# Spectral moments as counts of closed walks

## 1. Conventions and statement

**Graph.** The carbon skeleton of a conjugated molecule is a finite simple graph $G$: $n$ vertices, $m$ undirected edges, no loops, no multiple edges. The adjacency matrix has $A_{rs}=1$ if $r$ and $s$ are joined and $A_{rs}=0$ otherwise. The degree of $r$ is $d_r=\sum_s A_{rs}$. Each edge has two ends, so $\sum_r d_r=2m$.

**Hückel model.** Take one $p$ orbital per vertex, an orthonormal basis, one Coulomb integral $\alpha$, and one resonance integral $\beta<0$ between joined vertices. Then $H=\alpha I+\beta A$, with levels $E_j=\alpha+x_j\beta$. The $x_j$ are the roots, with multiplicity, of

$$\phi(x)=\det(xI-A)=\prod_{j=1}^{n}(x-x_j)=\sum_{k=0}^{n}a_k\,x^{n-k}. \tag{1}$$

Here $a_0=1$; put $a_k=0$ for $k>n$. The $k$-th spectral moment is

$$M_k=\sum_{j=1}^{n}x_j^k=\beta^{-k}\sum_{j=1}^{n}(E_j-\alpha)^k .$$

**Walks.** A walk of length $k$ is a vertex sequence $(r_0,r_1,\dots,r_k)$ in which consecutive vertices are joined. Vertices and edges may recur. The walk is closed if $r_k=r_0$. Different sequences are different walks, so starting point and direction both count. $W_k$ is the number of closed walks of length $k$.

**Subgraph counts.** A ring is a cycle through three or more distinct vertices. It is counted once, whatever its start and direction, and whether or not it has chords. Let $t$, $q$, $h$ be the numbers of three-, four- and six-rings.

Let $p_2$, $y$, $p_3$ be the numbers of two-edge paths, three-edge stars and three-edge paths. A two-edge path is a pair of edges at one vertex, and a star is a triple. A three-edge path is a middle edge $rs$ with one further edge at each end; its outer vertices are distinct if $t=0$. Hence

$$p_2=\sum_r\binom{d_r}{2}=\frac12\sum_r d_r^2-m,\qquad y=\sum_r\binom{d_r}{3},\qquad p_3=\sum_{\text{edges }rs}(d_r-1)(d_s-1), \tag{2}$$

the last for $t=0$.

**To be derived.** For $k\ge1$,

$$M_k=\operatorname{tr}A^k=W_k . \tag{3}$$

The lowest moments are

$$M_1=0,\qquad M_2=2m,\qquad M_3=6t,\qquad M_4=2\sum_r d_r^2-2m+8q . \tag{4}$$

If $G$ has no ring shorter than six,

$$M_6=2m+12p_2+6p_3+12y+12h . \tag{5}$$

Moments and coefficients are linked by the Newton identities

$$k\,a_k+\sum_{i=1}^{k}a_{k-i}M_i=0,\qquad k\ge1 . \tag{6}$$

## 2. Route A: matrix powers and enumeration of walks

### A1. Moments are traces

$A$ is real and symmetric. By the spectral theorem $A=UXU^{\mathsf T}$, with $U$ orthogonal and $X=\operatorname{diag}(x_1,\dots,x_n)$. Then $A^k=UX^kU^{\mathsf T}$, and

$$(A^k)_{rr}=\sum_j U_{rj}^2\,x_j^k . \tag{7}$$

Sum over $r$. Each column of $U$ is normalised, so $\operatorname{tr}A^k=M_k$.

### A2. Traces count walks

Repeated matrix multiplication gives

$$(A^k)_{rs}=\sum_{r_1,\dots,r_{k-1}}A_{rr_1}A_{r_1r_2}\cdots A_{r_{k-1}s}. \tag{8}$$

A term equals 1 if each consecutive pair is an edge, and 0 otherwise. So $(A^k)_{rs}$ is the number of walks of length $k$ from $r$ to $s$. Set $s=r$ and sum over $r$: $\operatorname{tr}A^k=W_k$. With A1 this proves (3).

### A3. Lengths one to four

**Length 1.** A closed walk would be a loop, and there is none. $M_1=0$.

**Length 2.** The walk is $(r,s,r)$. Each edge gives two, one from either end. $M_2=2m$.

**Length 3.** In $(r,s,u,r)$ the three vertices are pairwise joined, hence distinct, and form a triangle. Each triangle has three starting points and two directions. $M_3=6t$.

**Length 4.** Split the walks $(r,s,u,v,r)$ into three disjoint classes.

1. $u=r$. The vertices $s$ and $v$ are any neighbours of $r$, equal or not. Count: $\sum_r d_r^2$.
2. $u\ne r$ and $v=s$. The vertices $r$ and $u$ are an ordered pair of distinct neighbours of $s$. Count: $\sum_s d_s(d_s-1)=\sum_s d_s^2-2m$.
3. $u\ne r$ and $v\ne s$. The four vertices are distinct and form a four-ring, with four starting points and two directions. Count: $8q$.

The three counts add to $M_4=2\sum_r d_r^2-2m+8q$, which completes (4).

**Odd lengths in a bipartite graph.** The vertices fall into two sets, and each edge joins one set to the other. A walk changes set at each step, so a closed walk has even length. All odd moments vanish.

### A4. Length six

Let $G$ have no ring shorter than six. Sort the closed walks by the connected subgraph formed by the edges they use.

If that subgraph contains a ring, the ring has six edges and takes up all six steps. Otherwise the subgraph is a tree. Deleting an edge of a tree splits it in two, so a closed walk crosses that edge equally often in both directions. Six steps then cover at most three edges. This leaves five shapes.

- **One edge.** The walk goes back and forth from either end: 2 walks.
- **Two-edge path.** From the centre the walk makes three out-and-back excursions. Of the $2^3$ choices, two miss an edge, which leaves 6. Shifting the start by one step pairs these with the walks that start at an end. Total: 12.
- **Three-edge path.** Each edge is crossed once in each direction, so the tour runs from end to end and back. It can start at any of its six steps: 6 walks.
- **Three-edge star.** From the centre there are $3!=6$ orders of the excursions. The shift by one step gives 6 more that start at an end. Total: 12.
- **Six-ring.** Six starting points and two directions: 12 walks.

The shapes occur $m$, $p_2$, $p_3$, $y$ and $h$ times. Multiplying and adding gives (5).

### A5. Newton identities from the adjugate

The entries of the adjugate of $xI-A$ are polynomials of degree at most $n-1$. Write

$$\operatorname{adj}(xI-A)=\sum_{k=0}^{n-1}B_k\,x^{n-1-k},$$

and put $B_k=0$ for $k$ outside this range. Compare the coefficients of $x^{n-k}$ in $(xI-A)\operatorname{adj}(xI-A)=\phi(x)I$:

$$B_k=AB_{k-1}+a_kI,\qquad\text{so}\qquad B_k=\sum_{i=0}^{k}a_{k-i}A^i\quad(k\ge0).$$

Jacobi's formula for the derivative of a determinant reads $\phi'(x)=\operatorname{tr}\operatorname{adj}(xI-A)$. Comparing coefficients gives $\operatorname{tr}B_k=(n-k)a_k$; for $k\ge n$ both sides are zero. Insert the sum for $B_k$, with $\operatorname{tr}I=n$ and $\operatorname{tr}A^i=M_i$:

$$(n-k)\,a_k=n\,a_k+\sum_{i=1}^{k}a_{k-i}M_i .$$

Cancelling $na_k$ leaves (6).

## 3. Route B: expansion of the determinant and cancellation in pairs

### B1. Coefficients count disjoint cycles

The Leibniz formula is

$$\phi(x)=\sum_{\tau}\operatorname{sgn}\tau\,\prod_{r}\left(x\,\delta_{r,\tau(r)}-A_{r,\tau(r)}\right),$$

summed over the permutations $\tau$ of the vertices. Decompose $\tau$ into cycles.

- A fixed point contributes $x$, because $A_{rr}=0$.
- A cycle of length $\ell\ge2$ contributes zero unless each of its steps follows an edge. If each does, it contributes $(-1)^{\ell-1}$ from the sign and $(-1)^\ell$ from the entries, together $-1$.

Call a cycle of the second kind a directed cycle. For $\ell=2$ it is an edge taken there and back; for $\ell\ge3$ it is a ring with a direction. Let $\mathcal L_k$ be the family of sets $L$ of vertex-disjoint directed cycles that cover $k$ vertices in total, and let $c(L)$ be the number of cycles in $L$. The family $\mathcal L_0$ consists of the empty set. The terms with $n-k$ fixed points give

$$a_k=\sum_{L\in\mathcal L_k}(-1)^{c(L)} . \tag{9}$$

Now drop the directions. A Sachs graph $S$ is a subgraph whose components are single edges or rings. With $c(S)$ components, of which $\rho(S)$ are rings, it can be directed in $2^{\rho(S)}$ ways. Thus

$$a_k=\sum_{S\text{ on }k\text{ vertices}}(-1)^{c(S)}\,2^{\rho(S)} . \tag{10}$$

### B2. A recursion for the walk counts

Fix $k\ge1$. Form all pairs $(w,L)$ in which $w=(r_0,\dots,r_i)$ is a closed walk of length $i$, with $1\le i\le k$, and $L\in\mathcal L_{k-i}$. Give each pair the sign $(-1)^{c(L)}$. By (9) the signs add up to

$$\Sigma_k=\sum_{i=1}^{k}a_{k-i}W_i .$$

**Simple pairs.** Call a pair simple if $w$ runs once round a directed cycle that shares no vertex with $L$. Adding that cycle to $L$ gives a member $L'$ of $\mathcal L_k$ with one more cycle, and so with the opposite sign. Each $L'$ arises from $k$ simple pairs, one for each choice of $r_0$ among its $k$ vertices. The simple pairs therefore contribute $-k\,a_k$.

**Other pairs.** Follow $w$ from $r_0$. Stop at the first index $j$ at which one of two events occurs:

- (a) $r_j$ lies on a cycle of $L$;
- (b) $r_j=r_l$ for some $l<j$.

Since $w$ is closed, an event occurs by $j=i$. The two cannot first occur together, for then $r_l$ would have triggered (a) earlier. Make the corresponding move.

- In case (a), remove that cycle from $L$ and insert it into $w$ as a detour from $r_j$ back to $r_j$.
- In case (b), cut the segment $(r_l,\dots,r_j)$ out of $w$ and add it to $L$.

In case (b) no event preceded $j$, so the segment is a directed cycle disjoint from $L$. The remaining walk has positive length, since otherwise the pair would have been simple.

Each move preserves the total size $k$ and changes $c(L)$ by one. Neither produces a simple pair: after (a) the walk revisits a vertex before it ends, and after (b) it meets $L$.

The vertices ahead of the point of insertion or cutting are distinct and avoid all the cycles concerned. After move (a), the first event is therefore the closing of the inserted cycle, of type (b). After move (b), the first event is the meeting with the new cycle at $r_l$, of type (a). The moves undo each other.

The non-simple pairs thus cancel two by two, and $\Sigma_k=-k\,a_k$:

$$k\,a_k+\sum_{i=1}^{k}a_{k-i}W_i=0 . \tag{11}$$

### B3. The same recursion for the moments

From the factorised form of (1),

$$P(z)=z^n\phi(1/z)=\prod_j(1-x_jz)=\sum_k a_kz^k .$$

Take $|z|$ so small that $|x_jz|<1$ for each $j$. Differentiate logarithmically and expand the geometric series:

$$\frac{zP'(z)}{P(z)}=-\sum_j\frac{x_jz}{1-x_jz}=-\sum_{i\ge1}M_i\,z^i .$$

Multiply by $P(z)$ and compare the coefficients of $z^k$. The result is $k\,a_k=-\sum_{i=1}^k a_{k-i}M_i$, which is (6).

Subtract (11) from (6) and use $a_0=1$:

$$M_k-W_k=-\sum_{i=1}^{k-1}a_{k-i}\,(M_i-W_i).$$

For $k=1$ the right side is empty, so $M_1=W_1$. Induction gives $M_k=W_k$ for all $k\ge1$. Written out in indices, $\operatorname{tr}A^k$ has one unit term for each closed walk, which completes (3).

### B4. Moments up to the fourth from Sachs graphs

Let $\mu_k$ be the number of sets of $k$ edges with no vertex in common. There is no Sachs graph on one vertex. On two vertices it is an edge, on three a triangle, and on four either two disjoint edges or a four-ring. By (10),

$$a_1=0,\qquad a_2=-m,\qquad a_3=-2t,\qquad a_4=\mu_2-2q .$$

Two distinct edges are either disjoint or form a two-edge path, so

$$\mu_2=\binom m2-p_2 . \tag{12}$$

Solve (6) for the moments in turn:

$$M_1=-a_1=0,\qquad M_2=-2a_2=2m,\qquad M_3=-3a_3=6t,$$

$$M_4=2a_2^2-4a_4=2m^2-2m(m-1)+4p_2+8q=2m+4p_2+8q .$$

By (2), $4p_2=2\sum_r d_r^2-4m$. This gives (4).

In a bipartite graph each ring has even length, so each Sachs graph covers an even number of vertices and the odd $a_k$ vanish. For odd $k$, each term of (6) other than $M_k$ contains an odd coefficient or a lower odd moment. By induction the odd moments vanish.

### B5. The sixth moment from Sachs graphs

Let $G$ have no ring shorter than six. Then $a_3=a_5=0$ and $a_4=\mu_2$. A Sachs graph on six vertices is three disjoint edges or one six-ring, so

$$a_6=-\mu_3-2h . \tag{13}$$

To find $\mu_3$, let $N_i$ be the number of edge triples in which $i$ of the three pairs share a vertex. Then $N_0=\mu_3$ and $N_2=p_3$. In the absence of triangles, $N_3=y$.

Count all triples, and then count triples with one touching pair marked:

$$N_0+N_1+N_2+N_3=\binom m3,\qquad N_1+2N_2+3N_3=(m-2)\,p_2 .$$

Eliminate $N_1$:

$$\mu_3=\binom m3-(m-2)\,p_2+p_3+2y . \tag{14}$$

For $k=6$, (6) reduces to $M_6=-6a_6-a_2M_4-a_4M_2$. Insert (12), (13) and (14):

$$\begin{aligned}M_6={}&m(m-1)(m-2)-6(m-2)p_2+6p_3+12y+12h\\&+m(2m+4p_2)-m^2(m-1)+2mp_2 .\end{aligned}$$

The terms in $m^3$, $m^2$ and $mp_2$ cancel. What remains is $2m+12p_2+6p_3+12y+12h$, which is (5).

## 4. Consequences of either route

### From moments to coefficients

In (6), $a_k$ has the factor $k$ and $M_k$ has the factor 1, and the other terms are of lower order. So $M_1,\dots,M_n$ and $a_1,\dots,a_n$ determine each other. With $M_1=0$,

$$a_2=-\frac{M_2}{2},\qquad a_3=-\frac{M_3}{3},\qquad a_4=\frac{M_2^2}{8}-\frac{M_4}{4}. \tag{15}$$

If also $M_3=0$,

$$a_6=-\frac{M_6}{6}+\frac{M_2M_4}{8}-\frac{M_2^3}{48}.$$

Let two graphs agree in $M_1,\dots,M_{k-1}$. They then agree in $a_1,\dots,a_{k-1}$, and subtracting their identities (6) gives

$$\Delta a_k=-\frac{\Delta M_k}{k}. \tag{16}$$

### A graph with both ring terms

Take a four-ring with one chord: $m=5$, $t=2$, $q=1$, degrees 3, 2, 3, 2. Equation (4) gives $M_2$ = 10, $M_3$ = 12 and $M_4$ = 50. Equation (15) turns these into $\phi(x)=x^4-5x^2-4x$, which equals $\det(xI-A)$.

### Benzenoids

Define a benzenoid as a ring of the hexagonal lattice together with all vertices and edges inside it. It is bipartite, its degrees are 2 or 3, and it has no ring shorter than six. Its six-rings are its bounded faces, so Euler's formula gives $h=m-n+1$.

Let $n_2$ and $n_3$ count the vertices of degree 2 and 3. From $n_2+n_3=n$ and $2n_2+3n_3=2m$,

$$n_2=3n-2m,\qquad n_3=2m-2n,\qquad \sum_r d_r^2=4n_2+9n_3=10m-6n .$$

With $q=0$, (4) becomes

$$M_4=18m-12n . \tag{17}$$

For the sixth moment, (2) gives $p_2=n_2+3n_3=4m-3n$ and $y=n_3$. To find $p_3$, write $d_r-1=1+\epsilon_r$, with $\epsilon_r=1$ at degree 3 and $\epsilon_r=0$ at degree 2. Let $m_{33}$ count the edges that join two vertices of degree 3. Then

$$p_3=\sum_{\text{edges }rs}(1+\epsilon_r)(1+\epsilon_s)=m+3n_3+m_{33}=7m-6n+m_{33}.$$

Insert these in (5):

$$M_6=128m-108n+12+6m_{33}. \tag{18}$$

Benzenoids with equal $n$ and $m$ therefore share $M_1$ to $M_5$. Their sixth moments differ by $6\,\Delta m_{33}$.

## 5. Anthracene against phenanthrene

Both graphs have $n$ = 14 and $m$ = 16. Number the perimeter consecutively from 1 to 14 and add two chords.

- **Anthracene:** chords 1–6 and 8–13. No perimeter edge joins two vertices of degree 3, so $m_{33}$ = 2.
- **Phenanthrene:** chords 1–6 and 7–12. The perimeter edge 6–7 also joins two vertices of degree 3, so $m_{33}$ = 3.

The formulas of Section 4, with (12) and (14), give the subgraph counts.

| Graph | $h$ | $p_2$ | $y$ | $p_3$ | $\mu_2$ | $\mu_3$ |
|---|---|---|---|---|---|---|
| anthracene | 3 | 22 | 4 | 30 | 98 | 290 |
| phenanthrene | 3 | 22 | 4 | 31 | 98 | 291 |

Both have $M_2$ = 32 and, by (17), $M_4$ = 120. Their odd moments vanish. By (18), $M_6$ is 560 for anthracene and 566 for phenanthrene: **the moments first differ at $M_6$.**

- By route A: phenanthrene has one more three-edge path, and each such path carries six closed walks of length six.
- By route B: phenanthrene has one more set of three disjoint edges. By (13) its $a_6$ is lower by 1, and by (16) its $M_6$ is higher by 6.

Evaluating $M_k=\operatorname{tr}A^k$ up to $k=n$ and applying (6) gives both characteristic polynomials in full.

| $k$ | $M_k$, anthracene | $M_k$, phenanthrene | $a_k$, anthracene | $a_k$, phenanthrene |
|---|---|---|---|---|
| 2 | 32 | 32 | -16 | -16 |
| 4 | 120 | 120 | 98 | 98 |
| 6 | 560 | 566 | -296 | -297 |
| 8 | 2888 | 2968 | 473 | 479 |
| 10 | 15632 | 16402 | -392 | -407 |
| 12 | 86856 | 93222 | 148 | 166 |
| 14 | 490256 | 538416 | -16 | -25 |

Both polynomials are even, so the roots come in pairs $\pm x_j$. Diagonalising $A$ gives the positive members:

- anthracene: 2.414, 2.000, 1.414, 1.414, 1.000, 1.000, 0.414;
- phenanthrene: 2.435, 1.951, 1.516, 1.306, 1.142, 0.769, 0.605.

The sixth powers of all the roots add to 560 and 566, in agreement with (18). The two spectra differ, yet $\sum_j f(x_j)$ is the same for both whenever $f$ is a polynomial of degree at most five.

At which powers do the two spectra give the same sum? The curve shows the relative excess of $\sum_j |x_j|^k$ for phenanthrene over that for anthracene as $k$ varies continuously, and the points mark the even $k$, where this sum is the walk count $M_k$. The curve crosses zero at $k=2$ and $k=4$, although the sums differ in between, and then rises to 1.1% at $k=6$ and 2.8% at $k=8$.

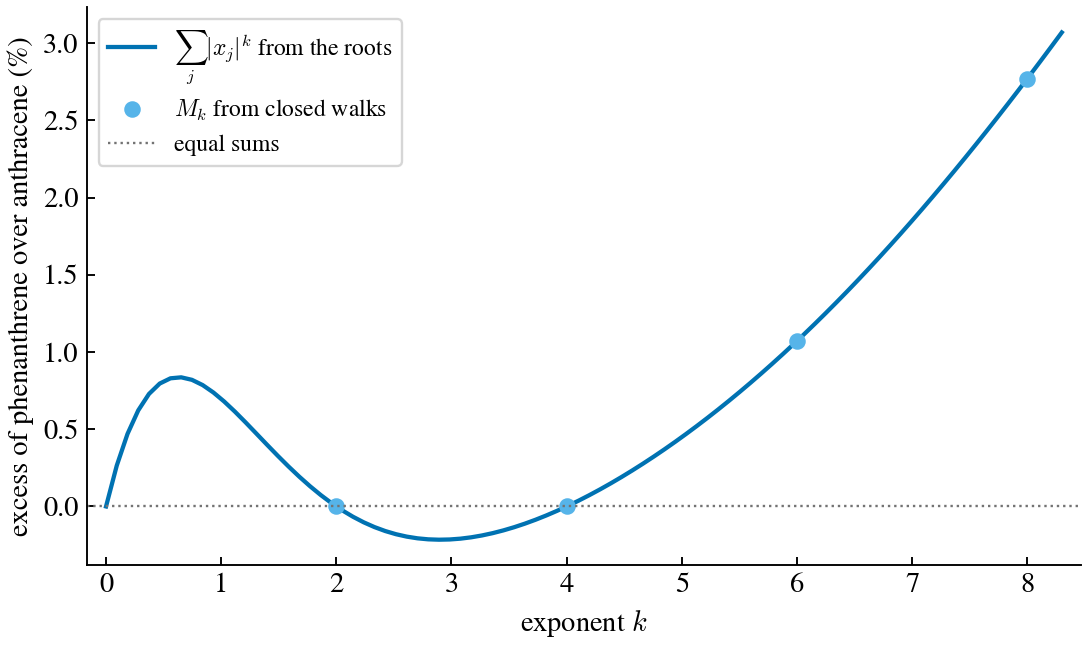

## 6. What each route assumes

**Both routes.** The graph is finite and simple. Equations (3), (4) and (6) need no further premise about its shape. Equation (5) was derived for graphs with no ring shorter than six. Equation (17) uses $q=0$ and degrees 2 or 3; equation (18) uses the benzenoid definition, including $h=m-n+1$. The Hückel premises of Section 1 enter when $x_j$ is read as $(E_j-\alpha)/\beta$.

**Route A.**

- Its tools are the spectral theorem, the rule of matrix multiplication, the adjugate identity and Jacobi's formula.
- Symmetry of $A$ supplies the orthonormal eigenvectors in A1. These give the atom-by-atom statement (7): the closed walks from $r$ count the moments of the levels weighted by the orbital populations $U_{rj}^2$.
- Entries 0 and 1 turn the sum (8) into a count. For a real symmetric matrix with other entries, (7) and (8) still hold, and each walk is weighted by the product of its entries. For instance, $M_2=\sum_r A_{rr}^2+2\sum_{r<s}A_{rs}^2$.
- The zero diagonal and the undirected edges fix the lists of shapes in A3 and A4. Each list must be complete, and each shape in it is connected.
- The moments are found first, and the coefficients follow from them by (6).

**Route B.**

- Its tools are the Leibniz formula, the factorisation of a polynomial over the complex numbers, and the geometric series. It uses no eigenvectors.
- The zero diagonal makes each fixed point contribute $x$. Entries 0 and 1 make each directed cycle contribute $-1$.
- Symmetry of $A$ enters at (10), where each ring gets two directions, and in the counts of B4 and B5. Equation (9), B2 and B3 do not use it. So $M_k=W_k$ also holds for a directed graph without loops or multiple arcs, whose roots may be complex.
- The lists of Sachs graphs must be complete, and they include disconnected subgraphs. The products $m^2$, $m^3$ and $mp_2$ that these bring into the coefficients cancel in $M_4$ and $M_6$.
- The coefficients are found first, and the moments follow from them by (6).